# Steady-state channel cracking and critical film thickness

**Conventions.** A film of thickness $h$ carries a uniform equi-biaxial tensile stress $\sigma$. It is isotropic and linear elastic with Young's modulus $E$, Poisson's ratio $\nu$ and plane-strain modulus $\bar E=E/(1-\nu^2)$. A channel crack cuts the film from its free surface to the interface and runs along $z$; its faces are normal to $x$. Depth below the free surface is $r$. The energy release rate $G$ is counted per unit area of new crack plane, and the dimensionless number $Z$ is defined by

$$G_{ss}=Z\,\frac{\sigma^2h}{\bar E}.$$

The fracture energy of the film is $\Gamma$, also per unit area of crack plane.

## Problem 1. From a three-dimensional front to a plane problem

The crack is long and its front advances without changing shape. Film and substrate are elastic. Express $G_{ss}$ through (a) the crack opening $\delta(r)$ far behind the front and (b) the release rate $G(a)$ of a plane-strain edge crack of depth $a\le h$.

**Solution.** When the front advances by $dz$, the fields around it are shifted unchanged. The net effect is that a slice of length $dz$ far ahead, uncracked, is replaced by a slice far behind, which holds a plane-strain crack of depth $h$. The energy released is therefore the energy difference of these two slices.

(a) Cut the uncracked slice along the future crack plane and hold the faces with the traction $\sigma$. Reduce this traction in proportion to zero. By linearity the opening grows in proportion to $\delta(r)$, so the work extracted per unit length is $\tfrac12\sigma\int_0^h\delta\,dr$. The new crack area per unit length is $h$, hence

$$G_{ss}=\frac{\sigma}{2h}\int_0^h\delta(r)\,dr .$$

(b) The same final slice is reached by deepening an edge crack from $a=0$ to $a=h$. The energy of an elastic slice depends on its state and not on the path, so

$$G_{ss}=\frac1h\int_0^hG(a)\,da .$$

The shape of the front has dropped out.

## Problem 2. The elastic response of a quarter-plane

The substrate now has the elastic constants of the film, so the body is a half-space. Remove the uniform stress by superposition: the edge crack is then loaded by a pressure $\sigma$ on its faces. Use polar coordinates about the crack mouth, with $\theta=0$ along the crack line and $\theta=\pi/2$ along the free surface. For fields with displacement proportional to $r^p$, find the ratio between $\sigma_{\theta\theta}$ and the slope $w'(r)$ of the half-opening $w=u_\theta$ at $\theta=0$.

**Solution.** Take the Airy function $r^{p+1}f(\theta)$ with

$$f=A\cos(p+1)\theta+B\sin(p+1)\theta+C\cos(p-1)\theta+D\sin(p-1)\theta .$$

Then $\sigma_{\theta\theta}=p(p+1)r^{p-1}f$ and $\sigma_{r\theta}=-p\,r^{p-1}f'$. With shear modulus $\mu$, Hooke's law in plane strain gives

$$2\mu u_\theta=r^p\{-f'+4(1-\nu)[C\sin(p-1)\theta-D\cos(p-1)\theta]\}.$$

Write $S=\sin(\pi p/2)$ and $Q=\cos(\pi p/2)$. The boundary conditions are as follows.

- Symmetry, $f'(0)=0$, gives $B=-D(p-1)/(p+1)$.
- No normal traction on the free surface, $f(\pi/2)=0$, gives $C-A=\dfrac{2pDQ}{(p+1)S}$.
- No shear traction there, $f'(\pi/2)=0$, gives $p(C-A)-(C+A)=-2(p-1)DS/Q$.

The last two combine to

$$A+C=\frac{2D(p^2-S^2)}{(p+1)SQ}.$$

On $\theta=0$ the stress is $p(p+1)(A+C)r^{p-1}$. The displacement is $w=-4Dr^p/\bar E$, because $\bar E=2\mu/(1-\nu)$. With $w'=pw/r$,

$$\sigma_{\theta\theta}=\bar E\,M(p)\,w',\qquad M(p)=\frac{\sin^2(\pi p/2)-p^2}{\sin\pi p}.$$

## Problem 3. Stress intensity of the edge crack

Measure $r$ in units of the crack depth $a$. On $r<1$ the stress is $\sigma_{\theta\theta}=-\sigma$; on $r>1$ the displacement $w$ vanishes. Find the factor $F$ in $K=F\sigma\sqrt{\pi a}$.

**Solution.** Superpose the power-law fields through the transforms

$$\mathcal B(p)=\int_0^1w'r^{-p}dr,\qquad \mathcal T(p)=\int_1^\infty\sigma_{\theta\theta}\,r^{-p}dr .$$

The first is analytic for $\mathrm{Re}\,p<1$, the second for $\mathrm{Re}\,p>0$. In the common strip

$$\mathcal T(p)-\frac{\sigma}{1-p}=\bar E M(p)\mathcal B(p).$$

**Factorisation.** Write $M=\tfrac12\tan(\pi p/2)\,H(p)$ with $H=1-p^2/\sin^2(\pi p/2)$. On the imaginary axis $H(i\eta)=1-\eta^2/\sinh^2(\pi\eta/2)$ is even, positive and tends to 1. It therefore splits as $H=H_+(p)H_-(p)$ with $H_-(p)=H_+(-p)$ and, for $\mathrm{Re}\,p>0$,

$$\ln H_+(p)=\frac p\pi\int_0^\infty\frac{\ln H(i\eta)}{p^2+\eta^2}\,d\eta .$$

The reflection formula of the gamma function splits the tangent. Together, $2M=N_+N_-$ with

$$N_+=\frac{\Gamma(\frac{1+p}2)}{\Gamma(\frac p2)}H_+,\qquad N_-=\frac{\Gamma(\frac{1-p}2)}{\Gamma(1-\frac p2)}H_- ,$$

where $\Gamma(\cdot)$ with an argument denotes the gamma function. In a thin strip to the right of the imaginary axis, where $H$ has no zero, both factors are analytic and non-zero. $N_+$ keeps this property to the right of the strip and $N_-$ to its left.

**Separation.** Divide by $N_+$ and move the part with the pole at $p=1$ to the right-hand side:

$$\frac{\mathcal T}{N_+}-\frac{\sigma}{1-p}\left[\frac1{N_+(p)}-\frac1{N_+(1)}\right]=\frac{\bar E}2\mathcal B N_-+\frac{\sigma}{(1-p)N_+(1)} .$$

The left side is analytic to the right, the right side to the left, so together they form an entire function. The square-root fields at the tip make both sides vanish at infinity. By Liouville's theorem the function is zero, and

$$\mathcal B(p)=-\frac{2\sigma}{\bar E}\,\frac1{(1-p)\,N_+(1)\,N_-(p)} .$$

**Tip field.** Near the tip $w'=-2K/[\bar E\sqrt{2\pi(1-r)}]$, which gives $\mathcal B(-q)\to-\sqrt2\,K/(\bar E\sqrt q)$ for $q\to\infty$. In the solution, $N_-(-q)\to\sqrt{2/q}$ and $N_+(1)=H_+(1)/\sqrt\pi$, so $\mathcal B(-q)\to-\sqrt{2\pi}\,\sigma/[\bar EH_+(1)\sqrt q]$. Comparison yields $K=\sigma\sqrt\pi/H_+(1)$ for unit depth, and therefore

$$F=\frac1{H_+(1)}=\exp\left[-\frac1\pi\int_0^\infty\frac{\ln\left(1-\eta^2/\sinh^2(\pi\eta/2)\right)}{1+\eta^2}\,d\eta\right].$$

The integral gives $F=$ 1.1215.

## Problem 4. The channel-cracking number

Find $Z$ for the elastically matched substrate by depth averaging, and confirm it from the crack opening.

**Solution.** Irwin's relation in plane strain, $G=K^2/\bar E$, gives $G(a)=\pi F^2\sigma^2a/\bar E$. The release rate grows linearly with depth, so its mean over $0\le a\le h$ is half its end value:

$$G_{ss}=\frac{\pi F^2}{2}\,\frac{\sigma^2h}{\bar E},\qquad Z_0=\frac{\pi F^2}2 .$$

Numerically $Z_0=$ 1.976.

For the check, integrate by parts at unit depth: $\int_0^1w\,dr=-\int_0^1r\,w'dr=-\mathcal B(-1)$. Since $N_-(-1)=2H_+(1)/\sqrt\pi$,

$$-\mathcal B(-1)=\frac{\sigma}{\bar E\,N_+(1)N_-(-1)}=\frac{\pi F^2\sigma}{2\bar E}.$$

At depth $h$ this area is multiplied by $h^2$. With $\delta=2w$, form (a) of Problem 1 gives $G_{ss}=(\sigma/h)\int_0^h w\,dr=Z_0\sigma^2h/\bar E$, as before.

## Problem 5. Comparison with steady delamination

An interface crack with a straight front parallel to $z$ advances along $x$ under the same film. Far behind the front the film is flat and free of stress in the $x$ direction, while its strain along $z$ is unchanged. The substrate is a half-space. Find the steady release rate and state which crack becomes possible first as $h$ grows, if the interface has fracture energy $\Gamma_i$.

**Solution.** Unloading $\sigma_{xx}$ from $\sigma$ to zero at fixed $z$ strain changes the $x$ strain by $-\sigma/\bar E$. The energy released per unit volume is $\sigma^2/(2\bar E)$, so per unit interface area

$$G_d=\frac12\,\frac{\sigma^2h}{\bar E}.$$

Delamination has the number $1/2$ where channelling has $Z_0$; the ratio is $2Z_0=$ 3.95. Channelling requires $\sigma^2h/\bar E\ge\Gamma/Z_0$ and delamination requires $\sigma^2h/\bar E\ge2\Gamma_i$. As $h$ grows, channelling becomes possible first if $\Gamma<2Z_0\Gamma_i$.

## Problem 6. Critical thickness

Derive the thickness below which steady channelling cannot occur. Evaluate it for a model low-k film with assumed $E=$ 8 GPa, $\nu=$ 0.25, $\sigma=$ 90 MPa and $\Gamma=$ 3 J/m² on a matched substrate.

**Solution.** Each unit of new crack area costs $\Gamma$, so steady advance requires $G_{ss}\ge\Gamma$. For a $Z$ that does not depend on $h$, equality defines

$$h_c=\frac{\Gamma\bar E}{Z\sigma^2}=\frac{\Gamma E}{Z(1-\nu^2)\sigma^2}.$$

Here $\bar E=$ 8.53 GPa, and with $Z=Z_0$ the model film has $h_c=$ 1600 nm.

## Problem 7. Can elastic copper enlarge $Z$?

The film of Problem 6 lies on Cu that fills the half-space below it and stays elastic. Its crystal orientation does not vary along $z$. Compiled room-temperature values listed by D. N. Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. Decide whether $Z$ lies above or below $Z_0$.

**Solution.** Consider the slice far behind the front, with pressure $\sigma$ on the crack faces. Its potential energy per unit length for a trial displacement $\mathbf v(x,r)$ with opening $\delta_v$ is

$$\Pi[\mathbf v]=\frac12\int\boldsymbol\varepsilon:\mathbf C:\boldsymbol\varepsilon\;dx\,dr-\sigma\int_0^h\delta_v\,dr .$$

At the minimum the elastic energy equals half the work of the load, so $\min\Pi=-\tfrac12\sigma\int_0^h\delta\,dr=-hG_{ss}$. If the substrate is replaced by one whose elastic energy is at least as large for every strain, $\Pi$ does not fall for any trial field. Its minimum does not fall either, and $G_{ss}$ cannot rise. In the opposite case, a more compliant substrate, $G_{ss}$ cannot fall.

It remains to compare Cu with the film material. The stiffness of a cubic crystal, acting on strain tensors, has three distinct eigenvalues:

- $C_{11}+2C_{12}=$ 411 GPa for dilatation,
- $C_{11}-C_{12}=$ 47.1 GPa and $2C_{44}=$ 151 GPa for the two kinds of shear.

The isotropic film has $E/(1-2\nu)=$ 16.0 GPa for dilatation and $E/(1+\nu)=$ 6.40 GPa for every shear. Each Cu value exceeds its counterpart, and this holds in any crystal orientation because the film is isotropic. Hence elastic Cu gives $Z\le Z_0$ and a critical thickness of at least 1600 nm. For this film, an enlarged $Z$ on Cu requires a response other than linear elasticity; Problem 8 supplies yielding.

## Problem 8. Low-k film on yielding copper

The Cu below the same film now yields in shear next to the interface. In the model:

- wherever the film slides, the Cu transmits the constant shear stress $\tau_y$, with an assumed value of 10 MPa; elsewhere it holds the film fixed;
- the sliding is along $x$ and never reverses;
- the stress $s(x)$ in the film is uniform through its thickness, and the film strain along $z$ is unchanged.

Find $Z$ and $h_c$, and decide whether a film of thickness 1300 nm can develop steady channel cracks.

**Solution.** Let $x$ be the distance from the crack plane on one side, far behind the front.

**Stress and sliding.** Force balance on a film element gives $h\,ds/dx=\tau_y$ with $s(0)=0$, so

$$s=\frac{\tau_yx}h\quad(0\le x\le L),\qquad L=\frac{\sigma h}{\tau_y}.$$

Beyond $L$ the film keeps its stress $\sigma$. The strain released is $(\sigma-s)/\bar E$, and the sliding distance follows by integration from $x$ to $L$:

$$u(x)=\frac{\tau_y(L-x)^2}{2h\bar E}.$$

**Energy balance.** Per unit length of channel, the two sides of the film release the elastic energy

$$2\int_0^Lh\,\frac{\sigma^2-s^2}{2\bar E}\,dx=\frac{2\sigma^3h^2}{3\bar E\tau_y}.$$

The Cu dissipates

$$2\int_0^L\tau_yu\,dx=\frac{\sigma^3h^2}{3\bar E\tau_y}.$$

Half of the released energy is thus spent in the Cu. The other half is available to the crack, and division by the crack area $h$ per unit length gives

$$G_{ss}=\frac{\sigma^3h}{3\bar E\tau_y},\qquad Z_y=\frac{\sigma}{3\tau_y}.$$

Because the dissipation in Cu has been subtracted, $\Gamma$ remains the fracture energy of the film alone.

**Critical thickness.** $Z_y$ does not depend on $h$, so the formula of Problem 6 applies:

$$h_c=\frac{\Gamma\bar E}{Z_y\sigma^2}=\frac{3\,\Gamma\bar E\,\tau_y}{\sigma^3}.$$

On yielding Cu the critical thickness falls as $\sigma^{-3}$, compared with $\sigma^{-2}$ on a matched elastic substrate. The model number exceeds $Z_0$ when $\tau_y<\sigma/(3Z_0)$, which is 15.2 MPa here. The assumed yield stress satisfies this condition.

The two curves of critical thickness cross at $\sigma=3Z_0\tau_y=$ 59.3 MPa, and above this stress the one for yielding Cu is the lower. They show $h_c$ against the film stress for $E=$ 8 GPa, $\nu=$ 0.25, $\Gamma=$ 3 J/m² and $\tau_y=$ 10 MPa. At the model stress of 90 MPa the horizontal line, which marks the film thickness of 1300 nm, runs between them.

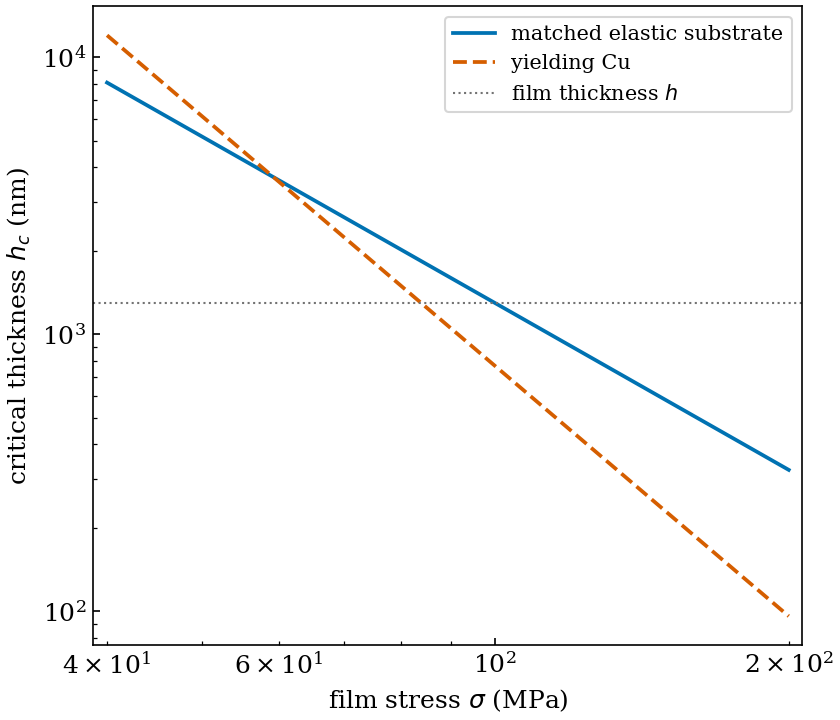

**Result for the model film.** The sliding zone extends over $L/h=$ 9.00 film thicknesses on each side of the crack.

| Support | $Z$ | $h_c$ (nm) | Steady channelling at 1300 nm |
|---|---|---|---|
| Elastically matched | 1.98 | 1600 | excluded |
| Elastic Cu | at most 1.98 | at least 1600 | excluded |
| Yielding Cu | 3.00 | 1050 | possible |

At 1300 nm the release rate on yielding Cu is 3.70 J/m², above $\Gamma$. On the matched substrate it is 2.44 J/m², below $\Gamma$. Within the model, yielding of the Cu turns a film that is safe against steady channelling into one that can crack.